**Student:** You gave the doublets of an equilateral Cu²⁺ triangle the chiralities $\pm\sqrt3/4$. But electrons hop. Which step assumes they don't?

**Lecturer:** Set $\hbar=1$, $\mathbf J_{ik}=\mathbf J_i+\mathbf J_k$ and $\chi=\mathbf J_1\cdot(\mathbf J_2\times\mathbf J_3)$. Spins on different sites commute, and each $\mathbf J_i^2$ commutes with every spin component. Summing over Cartesian indices,

$$[\mathbf J_{12}^2,\mathbf J_{23}^2]=4J_{1a}J_{3b}[J_{2a},J_{2b}]=-4i\chi .$$

That survives hopping. Now assume sharp lengths $j_1,j_2,j_3$. At fixed total $J$ and projection $M$, take the basis $\mathbf J_{12}^2=x(x+1)$. The 6j recursion makes $\mathbf J_{23}^2$ tridiagonal, with off-diagonal modulus $E(x)/(2x\sqrt{4x^2-1})$, where

$$E^2=[x^2-(j_1-j_2)^2][(j_1+j_2+1)^2-x^2][x^2-(j_3-J)^2][(j_3+J+1)^2-x^2].$$

The commutator removes the diagonal and multiplies this modulus by $2x$:

$$|\langle x-1|\chi|x\rangle|=\frac{E(x)}{4\sqrt{4x^2-1}} .$$

Flipping the sign of alternate basis states reverses $\chi$, so its spectrum is symmetric. The assumption enters when we insert $j_i=1/2$: for $J=1/2$ this gives $E(1)=3$ and eigenstates $|\pm\rangle$ with eigenvalues $\pm\sqrt3/4$.

**Student:** An empty site has no spin, though.

**Lecturer:** Then drop the assumption. Model each ion as one orbital, with three electrons in all and $\mathbf J_i$ the site spin:

$$H=T+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad T=-t\sum_{i\ne k,\,\sigma}c^\dagger_{i\sigma}c_{k\sigma},$$

with real hopping $t$ and repulsion $U\gg|t|$. Either every site is singly occupied, or one is empty and another doubly occupied. Those two have $j=0$, so $\chi$ annihilates such ionic states.

**Student:** The doublets are degenerate. Why wouldn't hopping mix them completely?

**Lecturer:** For spins $1/2$, $\mathbf J_{ik}^2=1+P_{ik}$, where $P_{ik}$ exchanges two spins. Our commutator becomes

$$\chi=\tfrac i4(C-C^{-1}),\qquad C=P_{12}P_{23}.$$

Here $C$ rotates the triangle by a third of a turn, and $|\pm\rangle$ have $C=e^{\mp2\pi i/3}$. The equilateral $H$ conserves this rotation, $J$ and $M$, so nondegenerate perturbation theory applies. To first order,

$$|\psi_\pm\rangle=|\pm\rangle-\frac TU|\pm\rangle .$$

Hopping on a bond annihilates its triplet and sends its singlet to two ionic states, each with amplitude of modulus $\sqrt2\,|t|$. Different bonds give orthogonal states. The singlet projector is $\tfrac14-\mathbf J_i\cdot\mathbf J_k$, so for singly occupied sites

$$\langle T^2\rangle=4t^2\sum_{i<k}\left\langle\tfrac14-\mathbf J_i\cdot\mathbf J_k\right\rangle=2t^2\left[\tfrac{15}{4}-J(J+1)\right].$$

That is $6t^2$ for a doublet and zero for the quartet. Let $w$ be the ionic weight of the normalised doublet. By symmetry its singly occupied part stays proportional to $|\pm\rangle$, hence

$$\boxed{\langle\chi\rangle_\pm=\pm\frac{\sqrt3}{4}(1-w),\qquad w=\frac{6t^2}{U^2}+O\!\left(\frac{t^4}{U^4}\right).}$$

**Student:** Three hops close a triangle. Where is the cubic term?

**Lecturer:** With three electrons on three sites, exchanging particles and holes reverses $t$ and preserves $w$. So $w$ is even in $t$.

**Student:** Then the eigenvalues of $\chi$ shrink?

**Lecturer:** They remain $0$ and $\pm\sqrt3/4$. The doublet ceases to be an eigenstate of $\chi$: a measurement returns zero with probability $w$, and the old value otherwise.

**Student:** How large is the effect?

**Lecturer:** The second-order energy shift $-\langle T^2\rangle/U$ puts the doublets $\Delta=6t^2/U$ below the quartet, so $w=\Delta/U$ to leading order. Take assumed model parameters $t=0.2$ eV and $U=4$ eV. Then $\Delta$ is 60 meV, and $|\langle\chi\rangle|$ falls by 1.50 %, from 0.4330 to 0.4265. Diagonalising this model's $H$ in the nine states with $M=1/2$ gives a reduction of 1.47 % and $|\langle\chi\rangle|$ equal to 0.4267.

Compare the leading-order result $\frac{\sqrt3}{4}(1-6t^2/U^2)$ with the nine-state diagonalisation, both plotted against $t$ at fixed $U=4$ eV. Both values of $|\langle\chi\rangle|$ fall quadratically from $\sqrt3/4$ and nearly coincide at our assumed $t=0.2$ eV. At larger hopping the leading order overestimates the ionic weight $w$, and the doublet keeps more of its chirality than that formula predicts.

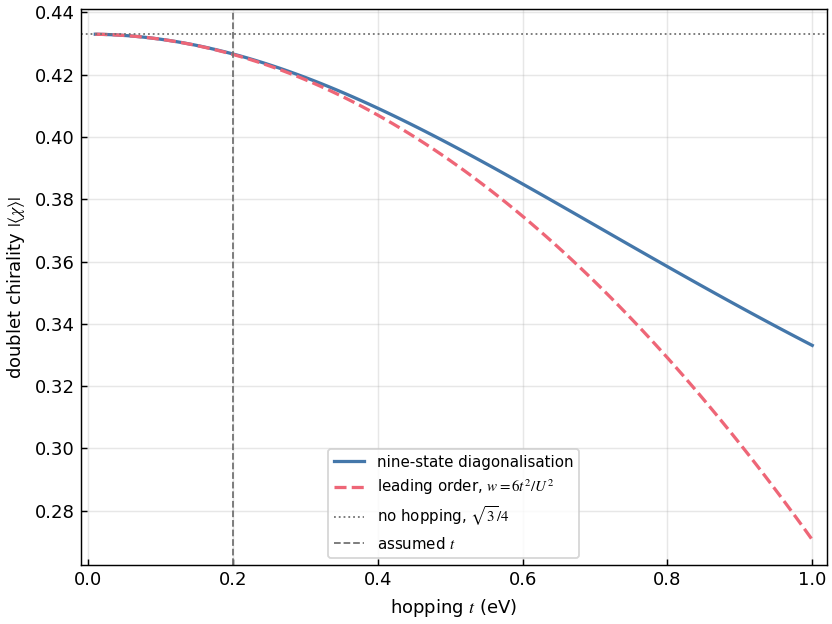

